An energy curve can reveal how an electron is shared between two sites, even when no occupation is plotted. Take a model with one electron on sites a and b, a distance $R$ apart, treated with an approximate energy functional plus a DFT+U correction $\tfrac{U}{2}n(1-n)$, where $n$ is the occupation of a. For each $R$ and $U$ the energy $E$ is minimized over $n$. The grey curves below keep $U$ constant; along the green one, $U$ is recomputed at every distance by a one-site linear-response formula.

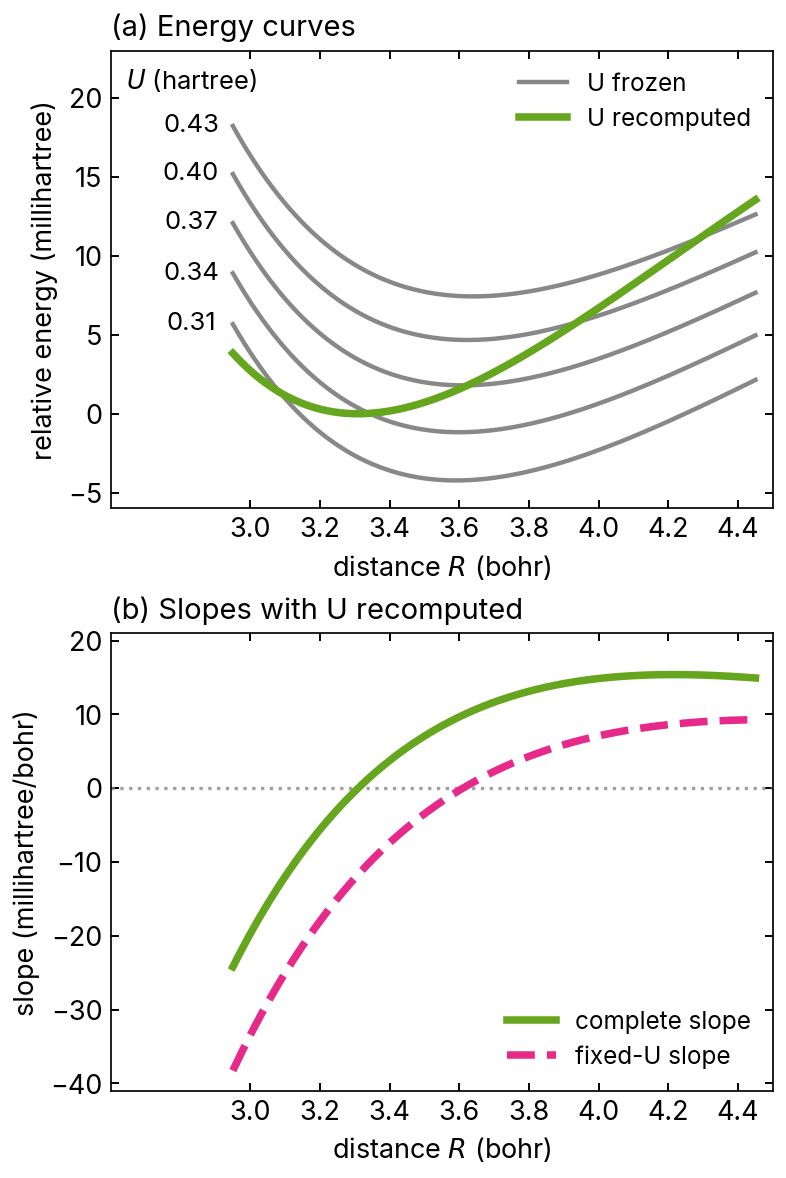

Find the point in panel (a) where the green curve meets the grey curve for $U=0.37$ hartree, near $R=3.6$ bohr. Both curves describe the same state there, with the same energy and the same $n$, yet the grey one is almost level while the green one climbs. The only difference is that $U$ changes along the green curve:

$$\left.\frac{dE}{dR}\right|_{\text{green}}-\left(\frac{\partial E}{\partial R}\right)_U=\frac{\partial E}{\partial U}\,\frac{dU}{dR},\qquad \frac{\partial E}{\partial U}=\tfrac12 n(1-n).$$

The second relation is this short because $E$ is already minimal in $n$: a small shift of the electron costs nothing to first order, so only the explicit $U$ counts. The mismatch in slope therefore carries the occupation.

Two readings extract it. First, the green curve crosses the grey curves for 0.34 and 0.40 hartree at distances about 0.6 bohr apart, so $dU/dR\approx0.06/0.6=0.10$ hartree/bohr. Second, the mismatch itself is the vertical gap between the two curves in panel (b) at $R=3.6$ bohr. Read it, convert it to hartree/bohr and divide by 0.10. The quotient is close to 0.10, hence $n(1-n)\approx0.20$, and the quadratic gives a split of roughly 0.7 to 0.3. Since $n(1-n)$ is unchanged when the sites are swapped, this reading cannot say which site holds more; in the calculation it is a.

The grey curves offer a test that uses no slopes. If $\partial E/\partial U\approx0.10$, raising $U$ from 0.34 to 0.40 hartree at fixed $R$ must lift the energy by about 6 millihartree. Measure that step at 3.6 bohr in panel (a).

The same rule turns the whole grey bundle into a record of the electron. Compare its height, from the lowest curve to the highest, at the two ends of the plot. It shrinks from about 12.5 to 10.5 millihartree for the same 0.12 hartree in $U$. The average of $n(1-n)$ over this range of $U$ thus falls from about 0.21 to 0.175: as the sites are drawn apart, the electron is shared less evenly.